**Vibrational levels near dissociation: the LeRoy–Bernstein law**

The long-range tail of a diatomic potential fixes how the vibrational levels converge on the dissociation limit. For an attractive tail −C_n/rⁿ with n > 2, the binding energy raised to the power (n − 2)/(2n) falls linearly with the vibrational quantum number. The derivation obtains this law from the semiclassical quantisation condition, together with the order of the terms it drops.

**1. Premises and conventions**

(a) The nuclei move on a single potential curve V(r) with reduced mass μ and without rotation (J = 0). All energies, including the level energies G(v), are measured from one common zero. Division by hc converts them to wavenumbers.

(b) The curve has the dissociation limit D, and beyond some distance r₀ it equals its tail:

V(r) = D − C_n/rⁿ for r ≥ r₀, with C_n > 0 and n > 2.

(c) V is continuous. It crosses D at one point a < r₀, with V > D for r < a and V < D for r > a. Around a the derivative V′ is continuous and negative. For energies E slightly below D, the classically allowed region is a single interval r₁ < r < r₂.

(d) The levels obey the first-order semiclassical condition

v + 1/2 = [√(2μ)/(πħ)] S(E), S(E) = ∫ √(E − V(r)) dr, (1)

where the integral runs from r₁ to r₂. Equation (1) defines v as a continuous function of E. The levels are the energies at which v is a non-negative integer, and G(v) is the inverse function.

The binding energy is written ε = D − E, or ε = D − G(v) at a level.

**2. Density of levels**

Define

J(E) = ∫ dr/√(E − V(r)), (2)

taken over the allowed region at energy E. For fixed r and two energies E₁ < E₂,

√(E₂ − V) − √(E₁ − V) = (1/2) ∫ dE′/√(E′ − V), E′ from E₁ to E₂,

where each root and each integrand is set to zero wherever its energy lies below V. Integrate both sides over r. The integrand on the right is non-negative, so by Tonelli's theorem the order of integration may be exchanged:

S(E₂) − S(E₁) = (1/2) ∫ J(E′) dE′, E′ from E₁ to E₂. (3)

Sections 3 and 4 show that J is continuous for energies slightly below D. Hence dS/dE = J/2, and (1) gives

dv/dE = [√(2μ)/(2πħ)] J(E). (4)

The motion of the turning points with energy is already contained in (3), so no separate boundary terms arise.

**3. Separating the tail from the well**

For small ε the outer turning point lies in the tail, where C_n/r₂ⁿ = ε. Call it R:

R = (C_n/ε)^(1/n). (5)

R grows without limit as ε → 0. Split J at r₀ into an inner part J_in and an outer part.

*Inner part.* Choose b between a and r₀ such that |V′| ≥ s > 0 from slightly inside a up to b. Between r₁ and b use u = E − V(r) as the variable:

∫ dr/√(E − V) = ∫ u^(−1/2) du/|V′| ≤ (2/s) √(E − V(b)),

with u running from 0 to E − V(b). This piece is continuous in E and bounded. Between b and r₀ the continuous function D − V has a positive minimum m. For ε < m/2 the integrand is therefore at most √(2/m), and this piece is also continuous and bounded. So J_in stays bounded as ε → 0.

*Outer part.* From r₀ to R the integrand is 1/√(C_n/rⁿ − ε). Extend this integral down to r = 0 and subtract what was added. The subtracted term is

∫ r^(n/2) dr/√(C_n − ε rⁿ), r from 0 to r₀,

which is continuous in ε and tends to the finite value ∫ r^(n/2) dr/√C_n. Collecting the bounded terms in B(ε),

J = J_tail + B(ε), J_tail = ∫ dr/√(C_n/rⁿ − ε), r from 0 to R. (6)

The details of the well enter through B alone. The next section shows that J_tail diverges as ε → 0, so it supplies the leading term.

**4. The tail integral**

Put r = Ry. By (5), C_n/rⁿ = ε y^(−n), and therefore

J_tail = (R/√ε) ∫ y^(n/2) dy/√(1 − yⁿ), y from 0 to 1.

Now put t = yⁿ, so that dy = (1/n) t^(1/n − 1) dt and y^(n/2) = t^(1/2):

∫ y^(n/2) dy/√(1 − yⁿ) = (1/n) ∫ t^(1/n − 1/2) (1 − t)^(−1/2) dt, t from 0 to 1.

The right side is a beta function, (1/n) B(1/n + 1/2, 1/2). With B(p, q) = Γ(p)Γ(q)/Γ(p + q) and Γ(1/2) = √π,

J_tail = (R/√ε) √π Γ(1/2 + 1/n)/[n Γ(1 + 1/n)]. (7)

Since R/√ε = C_n^(1/n) ε^(−1/n − 1/2), the dependence on binding energy is ε^(−(n+2)/(2n)). This diverges as ε → 0 and is continuous for ε > 0, which completes the continuity of J used in (4).

Insert (7) into (4). The numerical prefactor is √2 √π/(2π) = 1/√(2π), and so

dv/dG = 1/[K_n ε^((n+2)/(2n))] + O(1), (8)

K_n = ħ √(2π/μ) n Γ(1 + 1/n)/[C_n^(1/n) Γ(1/2 + 1/n)]. (9)

Here O(1) denotes a term that stays bounded as ε → 0. Taking the reciprocal,

dG/dv = K_n (D − G)^((n+2)/(2n)) [1 + O(ε^((n+2)/(2n)))]. (10)

*Check of the constant.* The integration leading to (7) holds for every n > 0, so K_n can be tested on the attractive Coulomb potential −C₁/r. Its s levels have ε = μC₁²/(2ħ²N²) with N = 1, 2, 3, …. Treating N as continuous,

dε/dN = −μC₁²/(ħ²N³).

With Γ(2) = 1 and Γ(3/2) = √π/2, equation (9) gives K₁ = 2√2 ħ/(C₁√μ), and then

K₁ ε^(3/2) = [2√2 ħ/(C₁√μ)] · μ^(3/2) C₁³/(2√2 ħ³N³) = μC₁²/(ħ²N³).

This equals −dε/dN, as (10) requires at leading order.

**5. Integration to the level energies**

Since dε = −dG, equation (8) reads

−dv/dε = ε^(−(n+2)/(2n))/K_n + O(1).

For n > 2 the exponent (n + 2)/(2n) is smaller than 1, so the right side is integrable down to ε = 0. Consequently v tends to a finite value v_D as E → D. In general v_D is not an integer. Integrating from 0 to ε, and using 1 − (n + 2)/(2n) = (n − 2)/(2n),

v_D − v = {2n/[(n − 2)K_n]} ε^((n−2)/(2n)) + O(ε). (11)

Dropping the O(ε) term and solving for ε gives the LeRoy–Bernstein law:

**D − G(v) = [(n − 2) K_n (v_D − v)/(2n)]^(2n/(n−2)).** (12)

Direct differentiation confirms the result. Write x = v_D − v and ε = (βx)^q, with β = (n − 2)K_n/(2n) and q = 2n/(n − 2). Then dε/dx = qβ(βx)^(q−1) = K_n ε^((q−1)/q), because qβ = K_n. Moreover (q − 1)/q = 1 − (n − 2)/(2n) = (n + 2)/(2n), which is the exponent in (10).

Three consequences follow.

First, the quantity (D − G)^((n−2)/(2n)) is linear in v, with slope −(n − 2)K_n/(2n). If n, μ and D are known, the slope gives K_n, and (9) then gives C_n. The intercept with zero gives v_D.

Second, the well affects (12) through v_D, while K_n depends on the tail and the reduced mass.

Third, the local spacing can be written with the outer turning point R in place of C_n. Equation (5) gives C_n^(1/n) = R ε^(1/n), so that at leading order

dG/dv = n√(2π) [Γ(1 + 1/n)/Γ(1/2 + 1/n)] (ħ/R) √(ε/μ), (13)

v_D − v = 2nε/[(n − 2) dG/dv]. (14)

**6. The same count from the action**

The distance v_D − v can also be found without differentiating. By (1) it equals [√(2μ)/(πħ)] [S(D) − S(E)]. By (3) and (6), the tail supplies this difference up to O(ε):

S(D) − S(E) = ∫ [√(C_n/rⁿ) − √(C_n/rⁿ − ε)] dr + O(ε),

where r runs from 0 to ∞ and the second root is set to zero beyond R. With r = Ry, the leading part is R√ε A_n, where

A_n = ∫ [y^(−n/2) − √(y^(−n) − 1)] dy (from 0 to 1) + ∫ y^(−n/2) dy (from 1 to ∞).

Multiplying and dividing the first integrand by the sum of its two roots turns it into y^(n/2)/[1 + √(1 − yⁿ)], which is finite on the whole interval. The second integral is 2/(n − 2); it converges because n > 2. Thus

v_D − v = [√(2με) R/(πħ)] A_n (15)

at leading order. This provides a second route to the number given by (14).

**7. The resonant dipole tail, n = 3**

Consider two like atoms a and b, each with one valence electron outside a closed shell. One atom is in an s state and the other in the p state with zero angular momentum projection on the molecular axis z. Spin–orbit coupling, retardation and all interactions falling faster than r⁻³ are set to zero, as are products of orbitals on different atoms.

The dipole–dipole operator is

W = (d_a·d_b − 3 d_az d_bz)/(4πε₀r³).

Let |sp⟩ denote atom a in s and atom b in p, and let |ps⟩ denote the reverse. Both p orbitals point along the same direction z. The diagonal elements of W vanish, because an atomic state of definite parity has no permanent dipole. The x and y components of the dipole do not connect s with this p state. With the real element d = ⟨s|d_z|p⟩,

⟨sp|W|ps⟩ = −2d²/(4πε₀r³).

States with other projections of p have a different total projection on the axis, which W conserves, so they do not mix in. Diagonalising the two-by-two matrix gives the energies ∓2d²/(4πε₀r³). The lower one belongs to (|sp⟩ + |ps⟩)/√2, and hence

C₃ = 2d²/(4πε₀). (16)

For a spin singlet the spatial function is symmetrised in the two valence electrons. Under the stated neglect of overlap this leaves the matrix elements unchanged. Inversion through the midpoint exchanges the atoms and reverses the p orbital, so it takes |sp⟩ to −|ps⟩. The attractive singlet is therefore odd under inversion. Reflection in a plane containing the axis leaves it unchanged. Its symmetry is ¹Σu⁺.

For n = 3, equations (12) and (14) become

D − G(v) = [K₃(v_D − v)/6]⁶, v_D − v = 6ε/(dG/dv). (17)

**8. Numerical illustration: a model of Li₂ A ¹Σu⁺**

The A ¹Σu⁺ state of Li₂ is modelled by the attractive singlet of Section 7 at the limit Li(2s) + Li(2p). Each atom has mass 7.016 amu, so μ = 3.508 amu. The dipole element is an assumed parameter, d = 2.3 e a₀. Equation (16) then gives C₃ = 10.6 E_h a₀³, where E_h is the hartree energy and a₀ the Bohr radius.

Take a level bound by ε/(hc) = 5 cm⁻¹. How many levels remain above it, and how far away is the next one?

*Outer turning point.* From (5), R = (C₃/ε)^(1/3) = 4.10 nm.

*Local spacing.* From (13) with n = 3,

dG/dv = 3√(2π) [Γ(4/3)/Γ(5/6)] (ħ/R) √(ε/μ),

which corresponds to 1.01 cm⁻¹ per unit of v.

*Distance to the limit.* From (17), v_D − v = 6ε/(dG/dv) = 29.81. The action formula (15), with A₃ = 2.2405, gives 29.81.

*Levels above.* The integers between v and v_D number 29. The model thus places 29 further levels within the last 5 cm⁻¹ below dissociation.

The binding energy stays close to zero over the first half of the distance to the limit and then climbs steeply. The curve is equation (17) for the Li₂ model, drawn against v_D − v with μ = 3.508 amu and d = 2.3 e a₀ held fixed. At half the distance of the chosen level, the binding energy is only 0.078 cm⁻¹, so about half of the remaining levels are crowded into this last small interval.

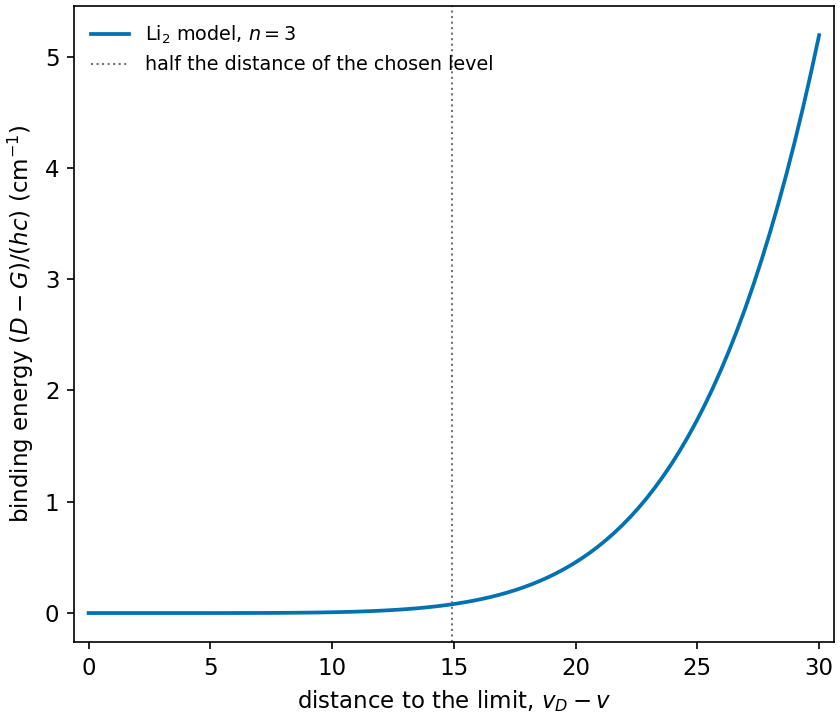

*Next level.* Raising v by 1 multiplies the binding energy by [1 − 1/(v_D − v)]⁶. The interval to the next level is therefore

G(v + 1) − G(v) = ε{1 − [1 − 1/(v_D − v)]⁶},

or 0.926 cm⁻¹. It is smaller than the local derivative at v, because dG/dv decreases as v approaches v_D.

These numbers belong to the model with the assumed dipole element and with the O(ε) term of (11) dropped.